## Porous stain film dissolved at its top: what sets the limiting thickness, and what does stirring change?

I am modelling a porous stain film on silicon in a stirred etch bath. Reactant diffuses through the film, of thickness $L$, and the inner front advances into the silicon at speed $K/(L+l)$. Meanwhile the top of the film dissolves at a constant speed $u$. Stirring harder thins the outer diffusion layer, which lowers $l$.

What thickness does the film tend to, and how quickly? Which parameters matter in which limit? For numbers, let $u$ be 10 nm/s and let stirring cut the outer layer from 20 µm to 5 µm.

---

## Answer

**In short:** if $K>ul$, the film tends to

$$L_*=\frac Ku-l ,$$

and small deviations decay as $e^{-u^2t/K}$. Lowering $l$ at fixed $K$ and $u$ thickens the limiting film by the same amount. It leaves the linear decay rate unchanged. If $K\le ul$, the film tends to zero thickness.

### What is inside $K$ and $l$

The premises are:

- Diffusion is quasi-steady and one-dimensional, and the film neither swells nor collapses.
- The reaction at the inner front is first order, with rate constant $k$.
- Dissolving the top consumes none of the diffusing reactant, and $u$ does not depend on stirring.

Let $c_b$ be the bulk concentration, $c_s$ that at the pore mouths and $c_i$ that at the inner front. The outer layer has thickness $\delta$ and diffusivity $D$. The film has effective diffusivity $D_e$, defined by flux per total area and concentration in the pore liquid. The same flux $J$ crosses every stage:

$$J=\frac{D(c_b-c_s)}{\delta}=\frac{D_e(c_s-c_i)}{L}=kc_i .$$

Adding the three concentration drops gives $c_b=J(\delta/D+L/D_e+1/k)$. If the front consumes $n$ moles of reactant per unit volume swept, its speed is $J/n=K/(L+l)$ with

$$K=\frac{D_ec_b}{n},\qquad l=\frac{D_e}{k}+\frac{D_e}{D}\,\delta .$$

So $l$ is the film thickness whose diffusion resistance equals that of the front reaction and the outer layer together. Stirring changes $l$ but not $K$. The thickness obeys

$$\frac{dL}{dt}=\frac{K}{L+l}-u,\qquad L\ge0 .$$

### Dimensional analysis

$K$, $u$ and $l$ contain two dimensions, length and time, so they form one independent dimensionless group:

$$\beta=\frac{ul}{K},\qquad L_*=\frac Ku(1-\beta).$$

Now measure the total resistance length in units of $K/u$ and time in units of $K/u^2$:

$$y=\frac{u(L+l)}{K},\qquad s=\frac{u^2t}{K},\qquad \frac{dy}{ds}=\frac1y-1 .$$

No parameter is left in the equation. The length $l$ enters through the starting value $y_0$ and the floor $y\ge\beta$. That is why it drops out of the linear decay rate.

With $z=1-y$, the scaled shortfall from the limit,

$$\frac{dz}{ds}=-\frac{z}{1-z}=-z-z^2-\dots$$

The first term gives the rate $u^2/K$. Integrating the full equation from $z_0$ gives

$$s=z-z_0+\ln\frac{z_0}{z}.$$

The time until a fraction $f$ of the initial deviation remains is therefore

$$t_f=\frac{K}{u^2}\left[\ln\frac1f-(1-f)z_0\right].$$

A film that starts too thin ($z_0>0$) needs less time than the linear estimate. One that starts too thick needs more. This formula applies while the path stays above the floor $L=0$.

### Limits of the stationary thickness

**Varying $l$.** As $l\to0$, $L_*\to K/u$, and the correction is $-l$. The thickness falls linearly and reaches zero at $l=K/u$.

**Varying $K$.** The threshold is $K_c=ul$, above which $L_*=(K-K_c)/u$. For $K\gg K_c$ the leading result is $K/u$, with relative correction $-\beta$.

**Varying $u$.** For small $u$, $L_*=K/u-l$ grows as $1/u$, while the relaxation time grows as $1/u^2$. Near the upper threshold $u_c=K/l$, put $u=u_c(1-\varepsilon)$:

$$L_*=l\,\frac{\varepsilon}{1-\varepsilon}=l(\varepsilon+\varepsilon^2+\dots).$$

The linear decay rate tends to $K/l^2$ there, so it stays finite as the limiting film vanishes.

**Varying the transport parameters.** Inserting $K$ and $l$ gives

$$L_*=D_e\left(\frac{c_b}{nu}-\frac1k-\frac{\delta}{D}\right).$$

- The film thickness is proportional to $D_e$, but the condition for having a film does not contain $D_e$.
- For a thin outer layer, the correction to the $\delta=0$ result is $-D_e\delta/D$. For a fast front reaction, the correction to the $k\to\infty$ result is $-D_e/k$.
- The two parts of $l$ are equal at $\delta=D/k$. Below this value, the front reaction contributes the larger part.
- At fixed $k$, the film disappears when $\delta$ reaches $\delta_c=D[c_b/(nu)-1/k]$, provided that the bracket is positive.

**The crossover.** The film resistance equals the other resistances when $L_*=l$, which means $\beta=1/2$. The logarithmic sensitivity

$$\frac{\partial\ln L_*}{\partial\ln l}=-\frac{\beta}{1-\beta}$$

passes through $-1$ at the same point.

### Limits in time, starting from bare silicon

Take $\beta<1$ and $L(0)=0$, so that $z_0=1-\beta$.

**Early, $t\ll l^2/K$.** Differentiating the rate equation once more gives

$$L=\left(\frac Kl-u\right)\left(t-\frac{Kt^2}{2l^2}+\dots\right).$$

**Small $u$ at fixed $t$.** Write $q=L+l$ and expand the elapsed time in $u$:

$$t=\int_l^q\frac{w\,dw}{K-uw}=\frac{q^2-l^2}{2K}+\frac{u(q^3-l^3)}{3K^2}+\dots$$

With $q_0=\sqrt{l^2+2Kt}$, inversion to first order gives

$$L=q_0-l-\frac{u(q_0^3-l^3)}{3Kq_0}+\dots$$

For $l\to0$ this becomes $L=\sqrt{2Kt}-\tfrac23ut+\dots$. The top has removed $ut$, but the thinner film lets the front gain $ut/3$.

**Late, $t\gg K/u^2$.** The integrated equation can be written $ze^{-z}=X$, with $X=(1-\beta)e^{-(1-\beta)-s}$. Hence $z=X+X^2+\dots$, and the leading shortfall is

$$L_*-L\simeq L_*\,e^{-(1-\beta)}e^{-u^2t/K}.$$

**Where the regimes meet.** For $\beta\ll1$ the early law is $Kt/l$. It meets the parabola $\sqrt{2Kt}$ at $t_1=2l^2/K$. The parabola meets the plateau $K/u$ at $t_2=K/(2u^2)$. Their ratio is

$$\frac{t_1}{t_2}=4\beta^2 .$$

A distinct parabolic stage thus requires $4\beta^2\ll1$. The two crossing times coincide at $\beta=1/2$, where also $L_*=l$.

### Thick starting films and the no-film regime

If $y_0\gg1$, the film first thins at nearly $u$. Inserting $y\simeq y_0-s$ into the small term $1/y$ gives

$$y\simeq y_0-s+\ln\frac{y_0}{y_0-s},\qquad y_0-s\gg1 .$$

For $\beta>1$, an existing film vanishes after

$$t_{\rm v}=\frac K{u^2}\left[y_0-\beta+\ln\frac{y_0-1}{\beta-1}\right].$$

This time diverges logarithmically as $\beta\to1^+$ at fixed $y_0>1$. Once the film is gone, new film is removed as it forms, and the silicon recedes at $K/l$. The long-time silicon removal speed is therefore $\min(u,K/l)$. Once a steady film exists, stirring harder does not change that speed.

### Numbers for the stirred bath

These are results for a model bath. I assume $D=$ 2 × 10⁻⁹ m²/s, $D_e=$ 2 × 10⁻¹⁰ m²/s, $k=$ 10⁻³ m/s, $c_b=$ 15 mol/m³ and $n=$ 10⁵ mol/m³. Then $K=$ 0.0300 µm²/s, $K/u=$ 3 µm and $K/u^2=$ 300 s.

| Quantity | Weaker stirring | Stronger stirring |
|---|---:|---:|
| Outer layer $\delta$ (µm) | 20 | 5 |
| $l$ (µm) | 2.20 | 0.700 |
| $\beta$ | 0.733 | 0.233 |
| Limiting thickness $L_*$ (µm) | 0.800 | 2.30 |
| Initial growth speed from bare silicon (nm/s) | 3.64 | 32.9 |
| $4\beta^2$ | 2.15 | 0.218 |
| Time from bare silicon to $9L_*/10$ (s) | 619 | 484 |

The two baths lie on opposite sides of $\beta=1/2$. Stronger stirring lowers $l$ by 1.50 µm and raises $L_*$ by exactly that length. With $\delta\to0$ the thickness would tend to 2.80 µm. At $\delta=\delta_c=$ 28 µm it would be zero.

The film thickness $L$ is plotted against time from bare silicon for outer layers of 20 µm and 5 µm, with $u=$ 10 nm/s and $K=$ 0.0300 µm²/s held fixed. With stronger stirring the film grows faster from the start and levels off at the larger limiting thickness; the horizontal lines mark $L_*$ for each bath.

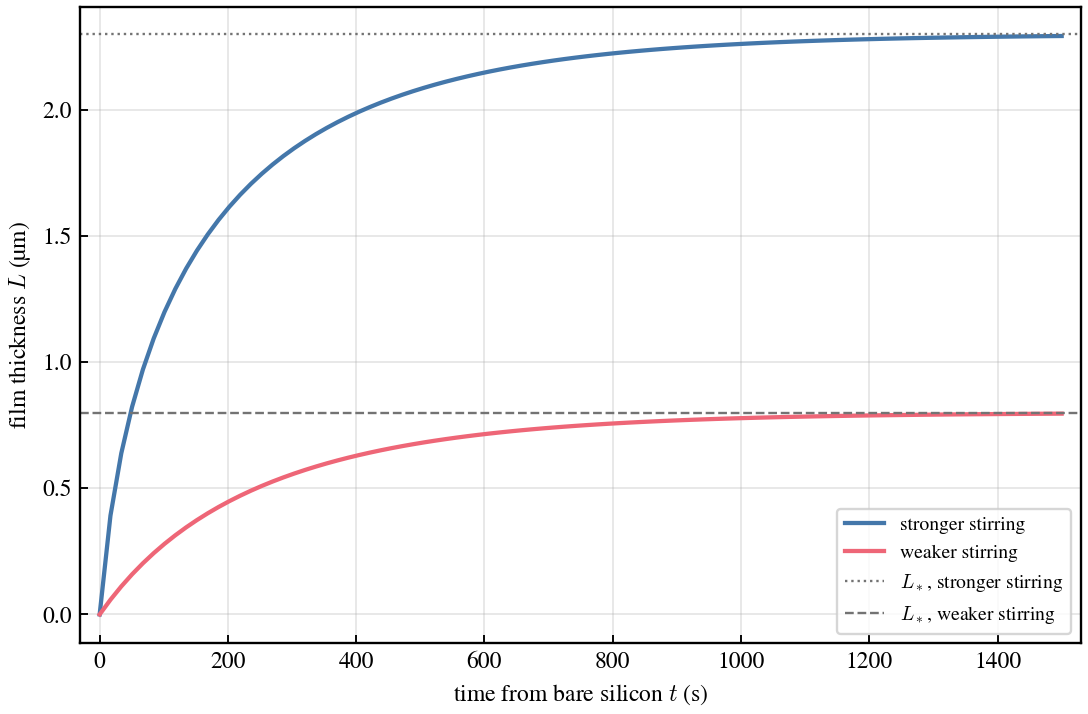

Now switch the stirring after the film has settled. For the change from weak to strong, $z_0=u(l_1-l_2)/K=$ 0.500, where $l_1$ and $l_2$ are the weak- and strong-stirring values. Nine tenths of the thickening is complete after 556 s. For the reverse switch $z_0$ changes sign, and nine tenths of the thinning takes 826 s. The linear estimate is 691 s in both directions. The linear rate is the same, and the difference comes from the nonlinear term.

The quasi-steady premise can be checked with the same parameters. Diffusion across a length $K/u$ in the film takes a time of order $(K/u)^2/D_e$. Divided by $K/u^2$, this is $K/D_e=c_b/n=$ 1.50 × 10⁻⁴. For the thicker outer layer, the corresponding ratio $(\delta^2/D)/(K/u^2)$ is 6.67 × 10⁻⁴. Both ratios are below $1/100$, so the concentration profiles adjust much faster than the film relaxes.